\section*{The Pople--Hehre axis switch with a frozen frame}

I examine the assumption that the ket centre $Q$ lies in the $xz$ plane, using atomic units. Bra primitives with exponents $a,b$ on $A,B$ have $p=a+b$ and centre $P=(aA+bB)/p$; ket exponents $c,d$ on $C,D$ define $q$ and $Q$ likewise. With $\alpha=pq/(p+q)$ and $(X,Y,Z)=P-Q$, the Hermite Coulomb integrals are
\begin{equation}
R^n_{tuv}=\partial_X^t\partial_Y^u\partial_Z^v\,(-2\alpha)^nF_n\bigl(\alpha|P-Q|^2\bigr),\qquad
F_n(T)=\int_0^1 s^{2n}e^{-Ts^2}\,ds .
\end{equation}

\paragraph{Where it enters.}
Since $F_n'=-F_{n+1}$, differentiating $R^n_{t0v}$ with respect to $Y^2/2$ raises $n$ by one. Marking values at $Y=0$ by a bar, I get
\begin{equation}
R^n_{t0v}=\sum_{k=0}^\infty\frac{Y^{2k}}{2^k\,k!}\,\bar R^{n+k}_{t0v}.
\end{equation}
With the $z$ axis through $A$ and $B$, all bra primitives share $X=-X_Q$ and $Y=-Y_Q$. The assumption enters when I turn the frame until $Y_Q=0$. Then only $k=u$ survives $2u$ derivatives in $Y$, and nothing survives an odd number:
\begin{equation}\label{eq:switch}
\bar R^n_{t,2u,v}=(2u-1)!!\,\bar R^{n+u}_{t0v},\qquad \bar R^n_{t,2u+1,v}=0,
\end{equation}
with $(-1)!!=1$. I can therefore contract the bra on the reduced set $\bar R^n_{t0v}$ and rotate back once per $Q$.

\paragraph{Dropping it.}
I now freeze one frame for the whole ket shell pair, so that using \eqref{eq:switch} amounts to projecting $Q$ onto the $xz$ plane. The term $k=u+1$ supplies the first corrections:
\begin{align}
R^n_{t,2u+1,v}&=(2u+1)!!\,Y\,\bar R^{n+u+1}_{t0v}+O(Y^3),\\
R^n_{t,2u,v}&=(2u-1)!!\,\bar R^{n+u}_{t0v}+\tfrac12(2u+1)!!\,Y^2\,\bar R^{n+u+1}_{t0v}+O(Y^4).
\end{align}
Because $Y$ factors out of the bra sum, these need the same reduced set, one order higher in $n$.

A unit-charge Gaussian of exponent $q$ at $Q$ interacts with the contracted products $s_As_B$ and $p_{y,A}s_B$ through
\begin{gather}
V_s=\sum_{ab}w^0_{ab}R^0_{000},\qquad V_y=\sum_{ab}\frac{w^1_{ab}}{2p}R^0_{010},\label{eq:full}\\
w^\ell_{ab}=2\sqrt{\alpha/\pi}\,(\pi/p)^{3/2}e^{-ab|A-B|^2/p}\,N^\ell_aN^0_b .
\end{gather}
Here $N^\ell_a=g^\ell_a(2a/\pi)^{3/4}(2\sqrt a)^\ell$, with contraction coefficients $g^\ell_a$ for angular momentum $\ell$. Under the assumption, $V_y$ and $\delta=V_s/\bar V_s-1$ vanish. Their leading terms are
\begin{equation}
V_y^{(1)}=Y\sum_{ab}\frac{w^1_{ab}}{2p}\bar R^1_{000},\qquad
\delta^{(2)}=\frac{Y^2}{2\bar V_s}\sum_{ab}w^0_{ab}\bar R^1_{000}.
\end{equation}

\paragraph{Size in a model C$_2$H$_6$.}
I assume tetrahedral angles, $r_{\mathrm{CC}}=1.5$~\AA, $r_{\mathrm{CH}}=1.1$~\AA, scale factors $\zeta_{\mathrm C}=1.7$ and $\zeta_{\mathrm H}=1.2$, and these STO-6G parameters, whose exponents I multiply by $\zeta^2$:
\begin{center}
\begin{tabular}{ccccc}
primitive & $2sp$ exponent & $g^0$ & $g^1$ & $1s$ exponent\\ \hline
1 & 10.31 & -0.0133 & 0.0038 & 23.10\\
2 & 2.040 & -0.0470 & 0.0377 & 4.236\\
3 & 0.6341 & -0.0338 & 0.1739 & 1.185\\
4 & 0.2440 & 0.2502 & 0.4180 & 0.4071\\
5 & 0.1060 & 0.5951 & 0.4259 & 0.1581\\
6 & 0.04857 & 0.2407 & 0.1017 & 0.06511
\end{tabular}
\end{center}
The carbons are $A$, at the origin, and $B$, at positive $z$. Centres $C$ (positive $y$) and $D$ are hydrogens bonded to $A$, mirror images in the $xz$ plane. With $\rho=2\sqrt2\,r_{\mathrm{CH}}/3$,
\begin{equation}
Q=\Bigl(\frac{\rho}{2},\ \frac{\sqrt3\,\rho}{2}\,\frac{c-d}{c+d},\ -\frac{r_{\mathrm{CH}}}{3}\Bigr).
\end{equation}
For three ket primitive pairs I compare the leading terms with the unexpanded sums \eqref{eq:full}:
\begin{center}
\begin{tabular}{cccccc}
pair & $Y_Q$ (bohr) & $V_y^{(1)}$ (hartree) & $V_y$ (hartree) & $\delta^{(2)}$ (\%) & $\delta$ (\%)\\ \hline
4, 5 & 0.748 & 0.0129 & 0.0116 & −3.80 & −3.64\\
3, 5 & 1.30 & 0.0282 & 0.0190 & −13.1 & −11.2\\
1, 6 & 1.69 & 0.0430 & 0.0208 & −24.3 & −18.4
\end{tabular}
\end{center}
In each row the leading terms have the right sign and overshoot in magnitude. Since $R^0_{010}/R^0_{100}=Y/X$, the discarded $V_y$ is $\sqrt3\,(c-d)/(c+d)$ times its $p_x$ counterpart at the same, unprojected $Q$: 0.763 in the first row and 1.72 in the last.

Exchanging $c$ and $d$ reverses $Y$ but preserves $q$ and the ket weight. For this mirror pair, $V_y$ therefore cancels in the ket contraction, while the two changes in $V_s$ add. The first correction to the contracted $(s_As_B|s_Cs_D)$ is thus quadratic in $Y_Q$.

The odd curve $V_y/\bar V_s$ takes opposite values at the exchanged ket pairs 1, 6 and 6, 1, whereas the even curve $\delta$ takes the same value at both. I plot them against $Y_Q$ for a single bra primitive pair, $a=b=0.705$ with $g^0=g^1=1$ in place of the contraction, holding $q=33.4$ and the other two coordinates of $Q$ fixed. The leading terms follow the unexpanded curves near the $xz$ plane and overshoot in magnitude more as $|Y_Q|$ grows.

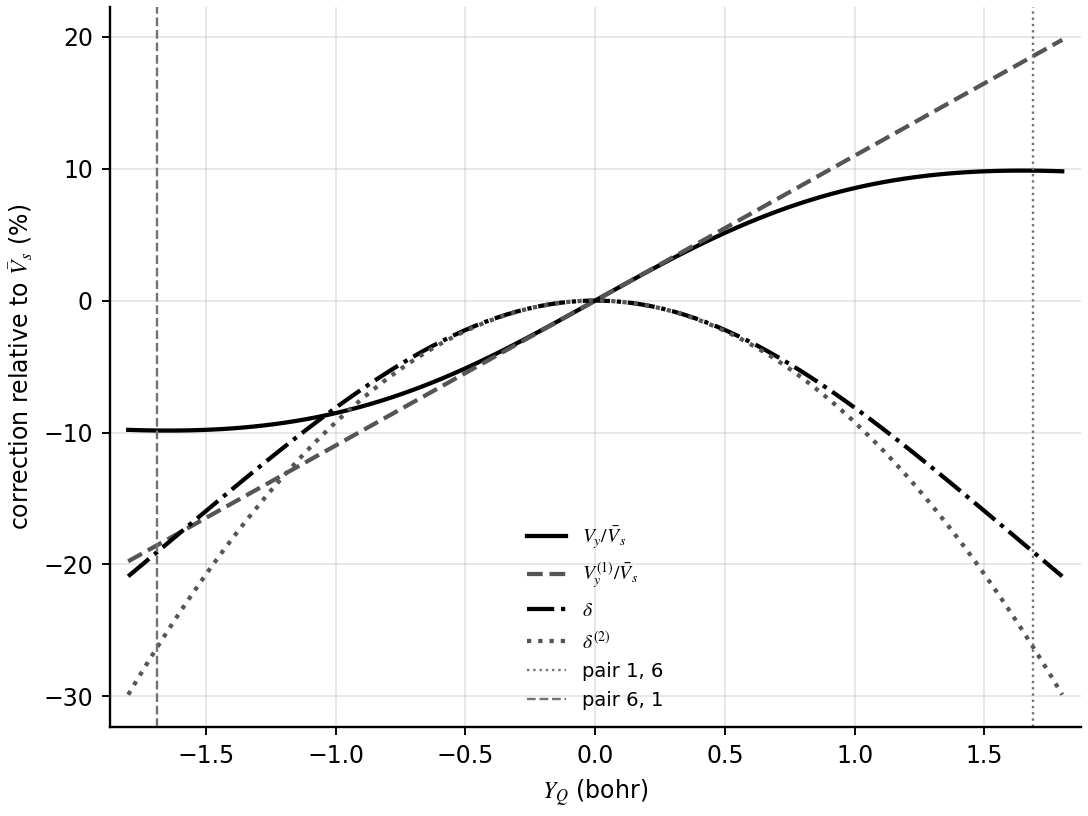

